# When lots go unmeasured: the optimal gain for drifting intrafield rotation

An EUV layer shows an intrafield rotation that drifts from lot to lot. A run-to-run controller corrects it with an exponentially weighted update of gain $L$. If the drift is a random walk of step variance $Q$, and each lot is observed once with noise variance $V$, the fixed gain of least steady variance satisfies

$$\frac{L^2}{1-L}=s,\qquad L=\frac{-s+\sqrt{s^2+4s}}{2},\qquad s=\frac{Q}{V}.$$

The assumption examined here is *each lot is observed once*. With sparse metrology, some lots pass without a reading. The questions are where the assumption enters, how the best gain moves when it is dropped, and what the move is worth.

Keep a sheet of paper at hand. At each **Predict**, write down your answer before reading on.

## 1. The model and its conventions

Let $\theta_k$ be the rotation that lot $k$ would show without correction, counterclockwise positive. Let $c_k$ be the correction applied to it. The lot is printed with the residual rotation

$$e_k=\theta_k-c_k .$$

The rotation drifts as $\theta_{k+1}=\theta_k+w_k$. A measured lot returns $e_k+v_k$. The steps $w_k$ and the reading errors $v_k$ have zero mean, variances $Q>0$ and $V>0$, and are independent of each other and from lot to lot.

A switch $b_k$ describes the sampling: $b_k=1$ if lot $k$ is measured and $b_k=0$ if not. Each lot is measured with probability $p$, where $0<p\le 1$, independently of everything else. In particular, a lot isn't picked because its rotation looks suspicious. A reading arrives before the next lot is exposed, and the scanner applies the requested correction exactly. The update is

$$c_{k+1}=c_k+b_kL\,(e_k+v_k),\qquad 0<L<2 .$$

An unmeasured lot leaves the correction as it was. The original assumption is $p=1$.

**Predict.** Subtract the update from the drift equation. What multiplies $e_k$ in the equation for $e_{k+1}$, and what values can that factor take?

The subtraction gives

$$e_{k+1}=(1-b_kL)\,e_k-b_kL\,v_k+w_k .$$

The factor is $1-L$ after a measured lot and $1$ after an unmeasured one. A skipped lot therefore removes none of the old error, while the drift step $w_k$ is added in both cases.

## 2. Where the assumption enters

Let $P_k$ be the mean square of $e_k$. The residual $e_k$ depends on earlier switches, steps and readings, so it is independent of $b_k$, $v_k$ and $w_k$. Squaring and averaging over the two cases gives

$$P_{k+1}=p\left[(1-L)^2P_k+L^2V\right]+(1-p)P_k+Q .$$

This is the line where the assumption acts. With $p=1$ the second term vanishes, and each drift step is matched by one correction step. With $p<1$ the bracket has weight $p$, while $Q$ keeps its full weight.

**Predict.** In the steady state $P_{k+1}=P_k=P$. Solve for $P$. Can you arrange the result so that $p$ appears in one place?

The terms in $P$ collect to $pL(2-L)P=pL^2V+Q$. Division by $pL(2-L)$ gives

$$P(L)=\frac{L^2V+Q/p}{L(2-L)} .$$

The factor that multiplies $P_k$ in the recursion is $1-pL(2-L)$. For $0<L<2$ it lies between 0 and 1, with 0 included, so the recursion converges to this value from any start. The mean of $e_k$ is multiplied by $1-pL$ at each lot and dies out, so $P$ is also the steady variance.

The sampling fraction has entered through $Q/p$ alone. There is a direct reading of this quantity. The number of lots from one measurement to the next has mean

$$\sum_{n=1}^{\infty}n\,p\,(1-p)^{n-1}=\frac1p ,$$

so $Q/p$ is the mean drift variance gathered between readings. The original derivation uses $Q$ in that place because one reading per lot makes the gap equal to one lot.

## 3. The best gain without the assumption

Write $q=Q/p$. The minimum of $P(L)$ can be found without calculus. For any number $P_*$,

$$P(L)-P_*=\frac{(V+P_*)L^2-2P_*L+q}{L(2-L)} .$$

**Predict.** Which choice of $P_*$ turns the numerator into a perfect square, and what does that say about the minimum?

Choose the positive root of $P_*^2=(V+P_*)\,q$. Then

$$P(L)-P_*=\frac{(V+P_*)(L-L_*)^2}{L(2-L)},\qquad L_*=\frac{P_*}{P_*+V}.$$

The right-hand side is never negative for $0<L<2$, and it vanishes at $L=L_*$. Hence $P_*$ is the least variance and $L_*$ is the best fixed gain. Solving the definition of $L_*$ for $P_*$ gives

$$P_*=\frac{VL_*}{1-L_*},\qquad q=P_*L_* .$$

Together these yield

$$\boxed{\frac{L_*^2}{1-L_*}=\frac{s}{p}},\qquad L_*=\frac12\left[-\frac sp+\sqrt{\left(\frac sp\right)^2+\frac{4s}{p}}\,\right].$$

The other root of the quadratic is negative and is discarded. At $p=1$ the original result returns. For $p<1$ the same formula holds with $s$ replaced by $s/p$.

**Predict.** Should the controller respond more strongly or more weakly to each reading when readings become rarer?

More strongly. The left-hand side $L^2/(1-L)$ rises with $L$ between 0 and 1, and $s/p$ rises as $p$ falls. More drift has gathered since the last reading, while the noise of a reading is unchanged, so the new reading deserves more weight.

## 4. The first correction

Let $\varepsilon=1-p$ be the fraction of lots left unmeasured, and let $L_0$ and $P_0$ be the best gain and least variance at $\varepsilon=0$. To find the first correction, take the logarithm of the boxed equation:

$$2\ln L_*-\ln(1-L_*)=\ln s-\ln(1-\varepsilon).$$

**Predict.** Differentiate both sides with respect to $\varepsilon$ and set $\varepsilon=0$. The right-hand side gives 1. What does the left-hand side give?

It gives

$$\left(\frac{2}{L_0}+\frac{1}{1-L_0}\right)\frac{dL_*}{d\varepsilon}=\frac{2-L_0}{L_0(1-L_0)}\,\frac{dL_*}{d\varepsilon}.$$

Therefore

$$L_*=L_0\left[1+\varepsilon\,\frac{1-L_0}{2-L_0}+O(\varepsilon^2)\right].$$

The coefficient equals $1-1/(2-L_0)$. It falls from $1/2$ to 0 as $L_0$ runs from 0 to 1. A controller that averages over many readings thus needs a relative increase of nearly $\varepsilon/2$. A controller that already trusts each reading almost fully has little room to move.

The limit of slow drift checks the coefficient. When $s/p$ tends to zero, the boxed equation gives $L_*\to\sqrt{s/p}$. The gain then scales as $(1-\varepsilon)^{-1/2}=1+\varepsilon/2+\dots$, in agreement with the coefficient at $L_0\to0$.

The least variance moves too. Differentiating $P_*=VL_*/(1-L_*)$ and inserting the gain correction gives

$$P_*=P_0\left[1+\frac{\varepsilon}{2-L_0}+O(\varepsilon^2)\right].$$

This is the price of missing readings even when the gain is retuned.

**Predict.** Suppose nobody retunes, and the controller keeps $L_0$. Is the *extra* variance caused by the old gain of first or second order in $\varepsilon$?

It is of second order, because the perfect square in Section 3 contains $(L_0-L_*)^2$. With $V+P_*=V/(1-L_*)$, the extra variance is

$$P(L_0)-P_*=\frac{V(L_0-L_*)^2}{(1-L_*)L_0(2-L_0)} .$$

Inserting the first correction to the gain gives, to leading order,

$$\frac{P(L_0)-P_*}{P_0}=\varepsilon^2\,\frac{(1-L_0)^2}{(2-L_0)^3}+O(\varepsilon^3).$$

The assumption therefore has two separate consequences. Losing readings costs variance at order $\varepsilon$. Failing to adjust the gain adds a cost at order $\varepsilon^2$.

## 5. From overlay marks to the noise variance

To put numbers in, we need $V$ for a rotation obtained from a few marks. Take four marks per field at $(\pm a,\pm b)$, measured from the field centre. A small rotation $\theta$ and a translation $(t_x,t_y)$ displace a mark at $(x,y)$ by

$$d_x=t_x-\theta y,\qquad d_y=t_y+\theta x .$$

Each displacement component is read with independent error of standard deviation $\sigma$.

**Predict.** Does fitting the translation along with the rotation make the rotation noisier in this layout?

It doesn't. The mark coordinates sum to zero, so the terms that couple rotation and translation in the least-squares equations vanish. The rotation estimate is

$$\hat\theta=\frac{\sum(x\,d_y-y\,d_x)}{\sum(x^2+y^2)},$$

and its variance is $\sigma^2/[4(a^2+b^2)]$. If $N_f$ fields share the same rotation and have independent reading errors, their average has

$$V=\frac{\sigma^2}{4N_f(a^2+b^2)} .$$

The model system has $a=$ 12 mm, $b=$ 15 mm and $N_f=$ 5 measured fields in each measured lot. The assumed reading error is $\sigma=$ 0.5 nm per component. The assumed drift step has a standard deviation $\sqrt Q=$ 3 nrad per lot, where 1 nrad is a displacement of 1 nm per metre of distance from the centre. The measured fraction of lots is $p=$ 0.25.

These inputs give $\sqrt V=$ 5.82 nrad and $s=$ 0.266. All the numbers that follow belong to this model.

## 6. How large is the correction?

With each lot measured, the best gain would be $L_0=$ 0.399. The first-order coefficient $(1-L_0)/(2-L_0)$ is 0.375.

**Predict.** The setting leaves a fraction $\varepsilon=$ 0.750 of the lots unmeasured. Use the coefficient to estimate the new gain. Then decide whether you expect the full formula to lie above or below your estimate.

The table compares the two, with milder sampling plans included.

| Measured fraction $p$ | First-order gain | Full gain $L_*$ | Part of the shift caught at first order |
|---|---|---|---|
| 0.9 | 0.414 | 0.415 | 93.8 % |
| 0.5 | 0.474 | 0.510 | 67.7 % |
| 0.25 | 0.512 | 0.628 | 49.1 % |

In the last row, which is the sparse setting, the first correction raises the gain by 28.1 %. The full formula raises it by 57.3 %. The first-order estimate lies below the full value, so the gain for this setting should be taken from the boxed equation.

Now compare the residual rotation of the printed lots. The last column converts its standard deviation into a displacement at a corner mark, through multiplication by $\sqrt{a^2+b^2}$.

| Case | Standard deviation of $e_k$ (nrad) | At a corner mark (nm) |
|---|---|---|
| Each lot measured, gain $L_0$ | 4.75 | 0.0912 |
| Sparse, old gain $L_0$ | 8.05 | 0.155 |
| Sparse, retuned gain $L_*$ | 7.57 | 0.145 |

Keeping the old gain makes the variance 13.0 % larger than the best value for the same sampling. Retuning recovers this part. The rest of the increase over the first row comes from the missing readings, and no choice of a fixed gain removes it.

The minimum moves to a larger gain and a larger residual as fewer lots are measured. The curves give the steady standard deviation of $e_k$ under random sampling against the fixed gain $L$, with $\sqrt V=$ 5.82 nrad and $\sqrt Q=$ 3 nrad held fixed. On the curve for $p=$ 0.25, the step from $L_0$ to $L_*$ lowers the residual by much less than the distance that remains to the minimum for $p=1$.

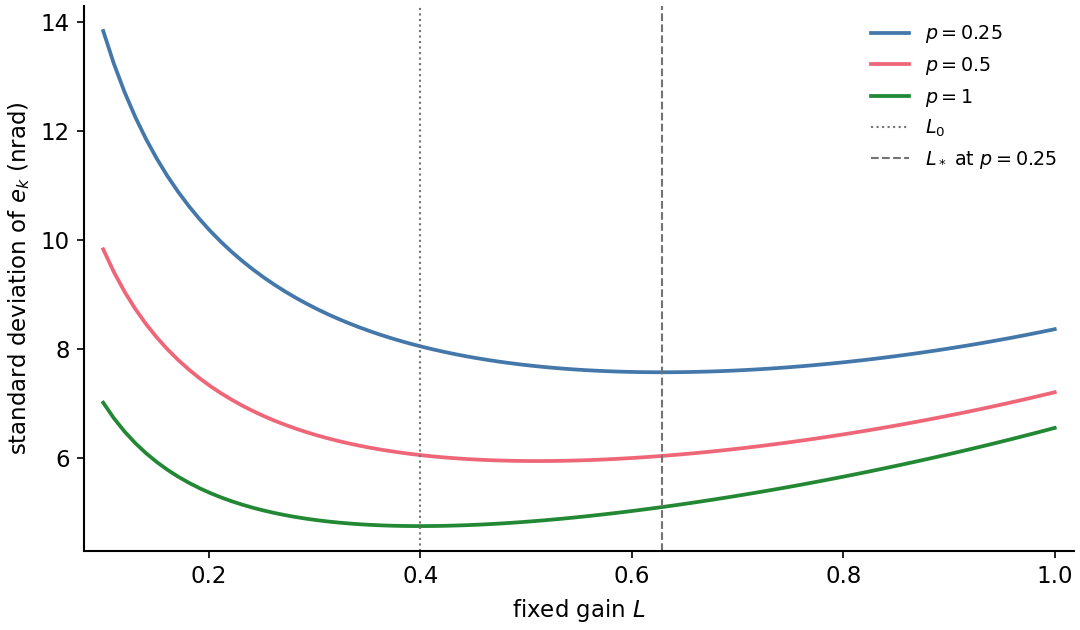

## 7. Does the pattern of skipped lots matter?

So far the measured lots were drawn at random. Suppose instead that exactly every $n$-th lot is measured, with $n=1/p$.

**Predict.** Will the best gain change? Will the mean variance of the printed lots change?

Let $M$ be the steady variance of a lot that is about to be measured. One correction and $n$ drift steps lead to the next such lot, so

$$M=(1-L)^2M+L^2V+nQ,\qquad M=\frac{L^2V+nQ}{L(2-L)} .$$

This is the function $P(L)$ of Section 2 with $1/p=n$. The $j$-th lot after a measurement has variance $M-(n-j)Q$, where $j=1,\dots,n$. The mean over the cycle is

$$\bar P=M-\frac{(n-1)Q}{2} .$$

The subtracted term doesn't contain $L$. The best fixed gain is therefore the same $L_*$ as for random sampling, while the mean variance is lower by $(n-1)Q/2$. Random sampling produces some long gaps, and the drift gathered in them is what the regular plan avoids.

In the model, the regular plan with gain $L_*$ brings the root-mean-square residual down to 6.62 nrad, at the same number of readings. This reduction in variance is larger than the one gained by retuning under random sampling. The two measures combine: space the measured lots evenly, and set the gain from $L^2/(1-L)=s/p$.